# Oxidation rate of a convex silicon cylinder

A long silicon cylinder of core radius $a$ is covered by oxide out to radius $b$. Oxidant enters at $b$, diffuses inward and reacts at $a$. The problems below build the speed at which the core shrinks. Try each prediction before reading past it.

**Premises and conventions**

- All quantities depend on the distance $r$ from the axis alone. The ends of the cylinder are left out.
- $c(r)$ is the number of dissolved oxidant molecules per volume of oxide. $F(r)$ is their flux per area, counted positive toward the axis.
- The diffusivity $D$, the reaction coefficient $k$, the surface transfer coefficient $h$ and the equilibrium concentration $C^*$ are constants. Stress does not change them in this model.
- Transport is quasi-steady: at each instant $c(r)$ is the steady diffusion profile for the current $a$ and $b$. Storage of dissolved oxidant, and its transport by the moving oxide, are left out.
- At the outer surface $F(b)=h\,(C^*-c_b)$, and at the core $F(a)=k\,c_a$, with $c_b=c(b)$ and $c_a=c(a)$.

## Problem 1. What stays constant across the oxide?

No oxidant is consumed inside the oxide. Find how $F(r)$ depends on $r$.

**Pause and predict.** Is the flux per area larger at the outer surface or at the core?

**Solution.** Take a cylindrical surface of radius $r$ and unit length. Its area is $2\pi r$, so $2\pi r F(r)$ molecules cross it per unit time. In the steady state nothing accumulates between two such surfaces, and nothing is consumed there. The same number therefore crosses both:

$$ rF(r)=q,\qquad a\le r\le b, $$

where $q$ does not depend on $r$. It follows that

$$ \frac{F(a)}{F(b)}=\frac{b}{a}>1 . $$

The flux per area is larger at the core, because the same stream of molecules passes through a smaller area.

## Problem 2. The concentration drop in the oxide

Find $c_b-c_a$ for a given $q$.

**Pause and predict.** In a flat film the steady profile is a straight line. Where is the profile steepest in the cylinder?

**Solution.** Fick's law gives an inward flux when the concentration rises outward, so with the present sign convention

$$ F=D\,\frac{dc}{dr}. $$

Insert $F=q/r$:

$$ \frac{dc}{dr}=\frac{q}{D\,r}. $$

The slope is largest at the smallest radius, so the profile is steepest at the core. Integration from $a$ to $r$ gives

$$ c(r)=c_a+\frac{q}{D}\ln\frac{r}{a}, $$

and at $r=b$

$$ c_b-c_a=\frac{q}{D}\ln\frac{b}{a}. $$

As a check, $r\,dc/dr=q/D$ is constant, so $\frac{d}{dr}\!\left(r\,\frac{dc}{dr}\right)=0$. This is the steady diffusion equation in cylindrical symmetry.

## Problem 3. Three steps in series

Eliminate $c_a$ and $c_b$, and find the flux $F(a)$ that reaches the core.

**Pause and predict.** The three steps carry the same $q$. Which quantity should be added up: the fluxes or the concentration drops?

**Solution.** The concentration drops add, because together they lead from $C^*$ down to zero. Each drop follows from $q$:

- Surface transfer: $F(b)=q/b$, so $C^*-c_b=\dfrac{q}{b\,h}$.
- Diffusion: $c_b-c_a=\dfrac{q}{D}\ln\dfrac{b}{a}$.
- Reaction: $F(a)=q/a$, so $c_a=\dfrac{q}{a\,k}$.

In the sum, $c_a$ and $c_b$ cancel:

$$ C^*=q\left[\frac{1}{a k}+\frac{1}{b h}+\frac{1}{D}\ln\frac{b}{a}\right]. $$

The flux at the core is $F(a)=q/a$. Solve for $q$ and divide by $a$, which multiplies the bracket by $a$:

$$ F(a)=\frac{C^*}{\dfrac{1}{k}+\dfrac{a}{h b}+\dfrac{a}{D}\ln\dfrac{b}{a}} . $$

The three terms of the denominator are resistances referred to the core area. The reaction takes place on that area, so its term has no geometric factor. Surface transfer takes place on an area larger by $b/a$, so its resistance is reduced by $a/b$.

## Problem 4. From flux to recession speed

Let $N_s$ be the number of oxidant molecules consumed per unit volume of silicon. Find $-da/dt$.

**Pause and predict.** Should the flux be divided by a count per volume of silicon or per volume of oxide?

**Solution.** The moving boundary is the edge of the silicon, so the count per volume of silicon is needed. In a time $dt$ the core loses the volume $2\pi a\,(-da)$ per unit length. This consumes $N_s\,2\pi a\,(-da)$ molecules. The supply in the same time is $2\pi a\,F(a)\,dt$. Equating the two gives $N_s(-da/dt)=F(a)$, or

$$ \boxed{\,v\equiv-\frac{da}{dt}=\frac{C^*/N_s}{\dfrac{1}{k}+\dfrac{a}{h b}+\dfrac{a}{D}\ln\dfrac{b}{a}}\,} $$

For dry oxygen the reaction is $\mathrm{Si+O_2\to SiO_2}$. One molecule is used per silicon atom, so $N_s$ equals the number of silicon atoms per volume of silicon.

Let one volume of silicon turn into $\gamma$ volumes of oxide. The same oxidant then sits in a volume $\gamma$ times as large, so the count per volume of oxide is $N_{ox}=N_s/\gamma$. Using $N_{ox}$ in the boxed formula would make the recession speed too large by the factor $\gamma$.

## Problem 5. Comparison with a flat film

Write $b=a+x$, where $x$ is the oxide thickness. Find the limit $a\to\infty$ at fixed $x$. Then compare a cylinder and a flat film with the same $x$, $D$, $k$, $h$, $C^*$ and $N_s$.

**Pause and predict.** Does the convex shape speed up or slow down the recession in this model?

**Solution.** As $a\to\infty$, $a/b\to1$ and $a\ln(1+x/a)\to x$. The speed becomes

$$ v_{\rm flat}=\frac{C^*/N_s}{\dfrac1k+\dfrac1h+\dfrac xD}. $$

For finite $a$, compare the resistances term by term. The reaction terms agree. The transfer term is smaller in the cylinder because $a/b<1$. For the diffusion term use

$$ x-a\ln\frac ba=\int_a^b\left(1-\frac ar\right)dr>0 . $$

The integrand is positive for $r>a$, so the diffusion term is also smaller in the cylinder. Hence

$$ v>v_{\rm flat}\quad\text{at equal } x . $$

The convex shape speeds up the recession, since the oxidant is collected over a larger area than the one on which it reacts. This conclusion rests on the premise that stress leaves the coefficients unchanged.

## Problem 6. The moving outer surface and the oxidation time

The oxide keeps a constant density, does not lengthen along the axis, and has the volume ratio $\gamma>1$. Find $b$ as a function of $a$. Then find the time in which the core shrinks from $a_0$ to $a_1$, while the outer radius goes from $b_0$ to $b_1$.

**Pause and predict.** Can the time be found by dividing $a_0-a_1$ by the initial speed?

**Solution.** That division would hold $v$ fixed, but $v$ depends on both radii. First find how the radii are linked. The oxide cross-section $\pi(b^2-a^2)$ grows by $\gamma$ times the silicon cross-section lost:

$$ b^2-a^2-(b_0^2-a_0^2)=\gamma\,(a_0^2-a^2), $$

$$ b^2=b_0^2+(\gamma-1)(a_0^2-a^2). $$

Differentiation gives $b\,db=-(\gamma-1)\,a\,da$. The oxide thickness therefore grows at the rate

$$ \frac{dx}{dt}=\frac{db}{dt}-\frac{da}{dt}=v\left[1+(\gamma-1)\frac ab\right]. $$

In the flat limit this is $\gamma v_{\rm flat}$, which can be written in the linear-parabolic form

$$ \frac{dx}{dt}=\frac{B}{A+2x},\qquad B=\frac{2D\gamma C^*}{N_s},\qquad A=2D\left(\frac1k+\frac1h\right). $$

**Pause and predict.** Which variable makes the time integral for the cylinder elementary?

Since $dt=-da/v$, the time is

$$ t=\frac{N_s}{C^*}\int_{a_1}^{a_0}\left[\frac1k+\frac{a}{h b}+\frac aD\ln\frac ba\right]da . $$

Wherever $b$ appears, replace $a\,da$ by $-b\,db/(\gamma-1)$. The transfer term becomes

$$ \int_{a_1}^{a_0}\frac ab\,da=\frac{b_1-b_0}{\gamma-1}. $$

For the diffusion term split $\ln(b/a)=\ln(b/a_0)-\ln(a/a_0)$. Both parts then have the form

$$ \int y\ln\frac{y}{a_0}\,dy=\frac{y^2}{2}\ln\frac{y}{a_0}-\frac{y^2}{4}. $$

The terms without a logarithm cancel because $b_1^2-b_0^2=(\gamma-1)(a_0^2-a_1^2)$. What remains is

$$ G\equiv\int_{a_1}^{a_0}a\ln\frac ba\,da=\frac12\left[\frac{b_1^2\ln(b_1/a_0)-b_0^2\ln(b_0/a_0)}{\gamma-1}+a_1^2\ln\frac{a_1}{a_0}\right]. $$

The time is therefore

$$ t=\frac{N_s}{C^*}\left[\frac{a_0-a_1}{k}+\frac{b_1-b_0}{(\gamma-1)h}+\frac GD\right]. $$

## Problem 7. A silicon pillar in dry oxygen

A model silicon pillar has a core radius of 1000 nm and an outer oxide radius of 1200 nm. It is held in dry oxygen at 1100 °C. The following parameters are assumed for this condition:

| Assumed parameter | Value |
|---|---|
| $D$ | 2 × 10⁻⁸ cm²/s |
| $k$ | 4 × 10⁻³ cm/s |
| $h$ | 1 cm/s |
| $C^*$ | 5 × 10¹⁶ cm⁻³ |
| $N_s$ | 5 × 10²² cm⁻³ |
| $\gamma$ | 2.25 |

Find the present recession speed, compare it with a flat film, and find the time until the core radius is 950 nm.

**Pause and predict.** Which of the three resistances is largest?

**Solution.** Evaluate the denominator of the boxed formula term by term:

| Step | Resistance (s/cm) | Share (%) |
|---|---|---|
| Reaction, $1/k$ | 250 | 21.5 |
| Surface transfer, $a/(hb)$ | 0.833 | 0.0717 |
| Diffusion, $(a/D)\ln(b/a)$ | 912 | 78.4 |
| Sum | 1160 | 100 |

Diffusion has the largest resistance in this model, and surface transfer the smallest. With $C^*/N_s$ = 1.00 × 10⁻⁶ the recession speed is

**$v$ = 0.00860 nm/s.**

The concentration at the core follows from $c_a=N_s v/k$. It is 21.5 % of $C^*$.

A flat film with the same oxide thickness of 200 nm recedes at 0.00799 nm/s. The cylinder is faster by the factor 1.076, in the direction found in Problem 5.

The comparison with a flat film at equal oxide thickness is plotted against the core radius $a$, with the thickness held at 200 nm and the assumed parameters unchanged. The speed of the cylinder lies above that of the flat film at every radius shown, and it falls toward the flat value as the core radius grows.

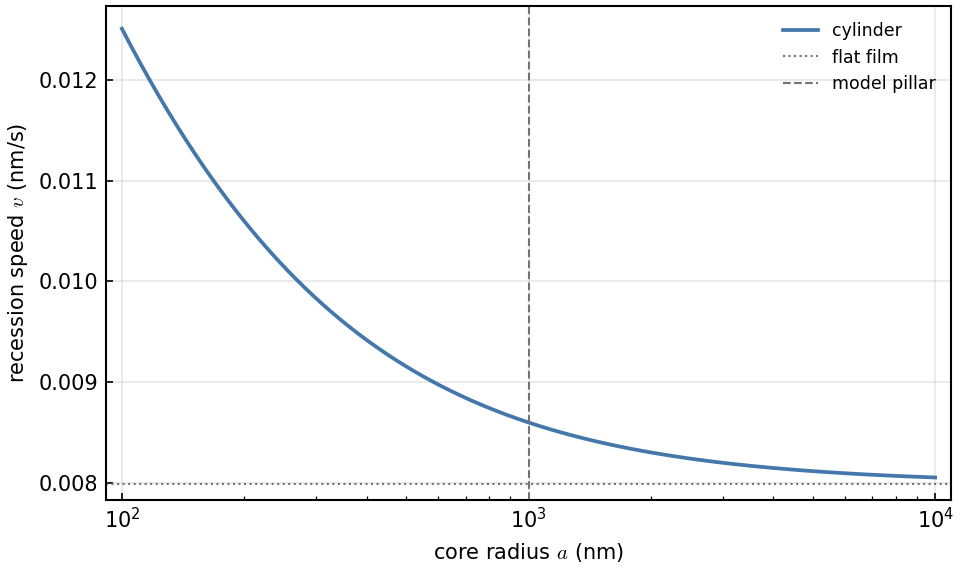

**Pause and predict.** How far does the core move while oxidant diffuses across the oxide?

Take $x^2/D$ as the diffusion time. In that time a core receding at speed $v$ moves by $vx^2/D$, which is the fraction $vx/D$ of the oxide thickness. Here this fraction is 8.60 × 10⁻⁷. The oxide geometry is thus nearly fixed on the time scale of diffusion, which is consistent with the quasi-steady premise.

For the oxidation time, the link between the radii gives a final outer radius of 1250 nm. The oxide is then 300 nm thick. The closed formula of Problem 6 gives

**$t$ = 6810 s.**

Division of the core recession by the initial speed would give 5810 s. This is too short, because the recession speed has fallen to 0.00644 nm/s at the end.

These values belong to the model pillar with the assumed parameters. For another set of coefficients, the same three resistances are evaluated and added.